Dear colleague,

Six deposition runs with BCl₃ and H₂ in argon at 1300 K are enough to fix the BCl₃ pressure at which boron stops growing, even though none of the runs reaches it. The readings below are made for this exercise and rounded as your data would be. The total pressure is 2.0 bar. The gas leaves in equilibrium with solid boron, and $p$ and $h$ are the BCl₃ and H₂ pressures in that exit gas. The yield $r$ is the amount of boron deposited per amount of exit gas, argon included.

| Run | $p$ / bar | $h$ / bar | $r$ / (mmol/mol) |
|---|---|---|---|
| 1 | 0.05 | 0.80 | 13.0 |
| 2 | 0.10 | 0.40 | 10.0 |
| 3 | 0.20 | 0.80 | 14.9 |
| 4 | 0.40 | 0.40 | 9.9 |
| 5 | 0.60 | 0.80 | 11.9 |
| 6 | 0.80 | 0.40 | 6.9 |

Each $r$ has an independent standard error of 0.1 mmol/mol, rounding included. For now, take $p$, $h$ and the total pressure as exact. **The problem is to find the two equilibrium constants, the pressure at which growth stops, and their errors.**

## The model

The gases are ideal: BCl₃, BHCl₂, HCl, H₂ and inert argon. The solid is pure boron with activity 1. The feed brings in boron and chlorine as BCl₃ alone. All pressures in the formulas are numerical values in bar, so the constants are pure numbers:

$$\mathrm{BCl_3+\tfrac32 H_2=B(s)+3HCl},\qquad K=\frac{x^3}{p\,h^{3/2}},$$

$$\mathrm{BCl_3+H_2=BHCl_2+HCl},\qquad L=\frac{y\,x}{p\,h},$$

where $x$ is the HCl pressure and $y$ the BHCl₂ pressure. Solving for these two gives

$$x=K^{1/3}p^{1/3}h^{1/2},\qquad y=L\,K^{-1/3}p^{2/3}h^{1/2}.$$

Now count atoms. Let $d=P\,r$ be the deposited boron expressed as a pressure, with $P$ the total pressure and $r$ in mol/mol. The feed has three chlorine atoms per boron atom, and all the chlorine leaves in the gas. Hence

$$d=\frac{3p+2y+x}{3}-(p+y)=\frac{x-y}{3}.$$

With $u=p^{1/3}$, $\alpha=K^{1/3}$ and $\beta=LK^{-1/3}$, this becomes

$$d=\frac{\sqrt h}{3}\left(\alpha u-\beta u^2\right),\qquad z\equiv\frac{3d}{\sqrt h\,u}=\alpha-\beta u.$$

Runs at both hydrogen pressures therefore belong on one straight line of $z$ against $u$. Its intercept and slope give

$$K=\alpha^3,\qquad L=\alpha\beta.$$

Growth stops where $x=y$, that is, at $u=\alpha/\beta$:

$$p_0=\left(\frac{\alpha}{\beta}\right)^3=\frac{K^2}{L^3}.$$

The factor $\sqrt h$ has cancelled, so $p_0$ does not depend on hydrogen. To see what happens above $p_0$, consider the gas without any solid. Its balance demands $x=y=\sqrt{Lph}$, and the first equilibrium then gives a boron activity of $\sqrt{p_0/p}$. Above $p_0$ this is less than 1: no boron forms, and boron already present is etched.

At fixed $h$, $d$ is a parabola in $u$ with zeros at 0 and $\alpha/\beta$. Its maximum lies halfway between them, so

$$p_{\max}=\frac{p_0}{8},\qquad d_{\max}=\frac{K\sqrt h}{12\,L}.$$

At fixed total pressure, $r$ peaks at the same place. Here $p$ is the BCl₃ pressure left at equilibrium; the feed supplies $p+(x+2y)/3$ of BCl₃ on the same scale.

## The fit

The errors of $d$ are equal, while those of $z$ are not, so I fit $d$. Put $f_i=\sqrt{h_i}\,u_i/3$ and $g_i=f_iu_i$, and write $S_{ab}=\sum_i a_ib_i$. Minimising $\sum_i(d_i-\alpha f_i+\beta g_i)^2$ gives

$$\alpha=\frac{S_{gg}S_{fd}-S_{fg}S_{gd}}{\Delta},\qquad \beta=\frac{S_{fg}S_{fd}-S_{ff}S_{gd}}{\Delta},\qquad \Delta=S_{ff}S_{gg}-S_{fg}^2.$$

Your readings yield $\alpha=$ 0.3434 and $\beta=$ 0.2944. Run by run:

| Run | $z$ from data | $\alpha-\beta u$ | Standard error of $z$ |
|---|---|---|---|
| 1 | 0.2367 | 0.2350 | 0.0018 |
| 2 | 0.2044 | 0.2068 | 0.0020 |
| 3 | 0.1709 | 0.1712 | 0.0011 |
| 4 | 0.1275 | 0.1265 | 0.0013 |
| 5 | 0.0946 | 0.0951 | 0.0008 |
| 6 | 0.0705 | 0.0701 | 0.0010 |

The sum of squared residuals, each divided by its standard error, is 3.4. Six readings and two fitted parameters give an expected value of 4.

Both fitted curves pass through zero at the same BCl₃ pressure, $p_0$, although the deposit is larger at the higher hydrogen pressure everywhere below it. They show $d$ against $p$ at 1300 K, with $h$ held at 0.80 bar and at 0.40 bar, and the points are your six runs. All the runs lie to the left of $p_0$, so the crossing itself is an extrapolation of the fit.

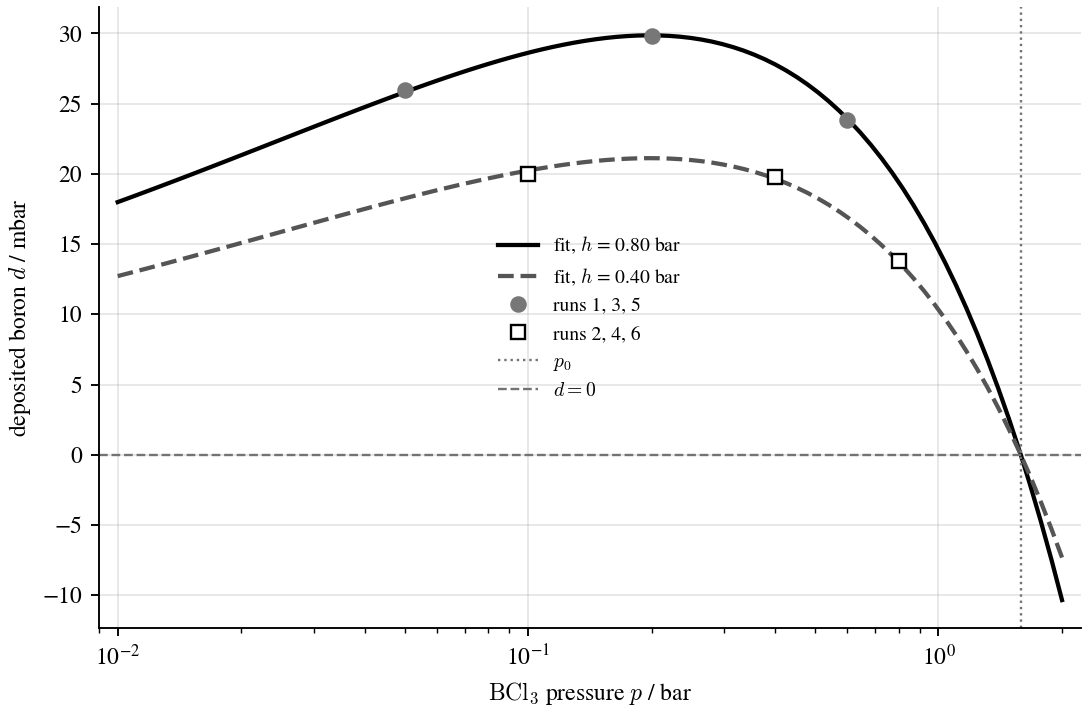

## How the errors carry through

Let $\sigma=P\sigma_r$ be the standard error of $d$. Since $\alpha$ and $\beta$ are linear in the readings,

$$V_\alpha=\frac{\sigma^2S_{gg}}{\Delta},\qquad V_\beta=\frac{\sigma^2S_{ff}}{\Delta},\qquad C_{\alpha\beta}=\frac{\sigma^2S_{fg}}{\Delta}.$$

The covariance is positive: an intercept that is too high comes with a slope that is too steep. To first order in the errors,

$$\frac{\delta K}{K}=3\frac{\delta\alpha}{\alpha},\qquad \frac{\delta L}{L}=\frac{\delta\alpha}{\alpha}+\frac{\delta\beta}{\beta},\qquad \frac{\delta p_0}{p_0}=3\left(\frac{\delta\alpha}{\alpha}-\frac{\delta\beta}{\beta}\right).$$

Squaring and averaging gives

$$\left(\frac{\sigma_K}{K}\right)^2=\frac{9V_\alpha}{\alpha^2},\qquad \left(\frac{\sigma_L}{L}\right)^2=\frac{V_\alpha}{\alpha^2}+\frac{V_\beta}{\beta^2}+\frac{2C_{\alpha\beta}}{\alpha\beta},$$

$$\left(\frac{\sigma_{p_0}}{p_0}\right)^2=9\left(\frac{V_\alpha}{\alpha^2}+\frac{V_\beta}{\beta^2}-\frac{2C_{\alpha\beta}}{\alpha\beta}\right).$$

The answers are:

- $K=$ 0.0405 ± 0.0008
- $L=$ 0.1011 ± 0.0016
- $p_0=$ 1.59 ± 0.02 bar
- $p_{\max}=$ 0.198 ± 0.002 bar

Please keep the covariance. The relative error of $p_0$ is 1.1 %. Treating the errors of $K$ and $L$ as independent would give 6.0 %, more than three times as much.

Calibration errors, shared by all runs, act differently. Suppose the recorded values are the true ones multiplied by $1+\epsilon$ for $r$, $1+\eta$ for $h$ and $1+\theta$ for $p$. The fitted parameters are then multiplied as follows:

| Parameter | Factor |
|---|---|
| $\alpha$ | $(1+\epsilon)(1+\eta)^{-1/2}(1+\theta)^{-1/3}$ |
| $\beta$ | $(1+\epsilon)(1+\eta)^{-1/2}(1+\theta)^{-2/3}$ |
| $K$ | $(1+\epsilon)^3(1+\eta)^{-3/2}(1+\theta)^{-1}$ |
| $L$ | $(1+\epsilon)^2(1+\eta)^{-1}(1+\theta)^{-1}$ |
| $p_0$ | $1+\theta$ |

A wrong scale for the yield or for hydrogen leaves $p_0$ untouched, whereas a wrong scale for BCl₃ passes into it in full.

## A run to test it

At the crossover $x=y=(K/L)\sqrt h$, so the reactive gases alone need a total pressure of

$$P_{\mathrm{need}}=p_0+h+\frac{2K}{L}\sqrt h.$$

This is 2.49 bar at $h=$ 0.40 bar and 3.10 bar at $h=$ 0.80 bar. Both exceed your 2.0 bar, so the crossover lies out of reach at these hydrogen pressures. At a total of 4.0 bar there is room for argon in both cases. Raise the BCl₃ pressure there at each $h$ in turn: under the premises above, the deposit must vanish at the same 1.59 bar of remaining BCl₃ both times.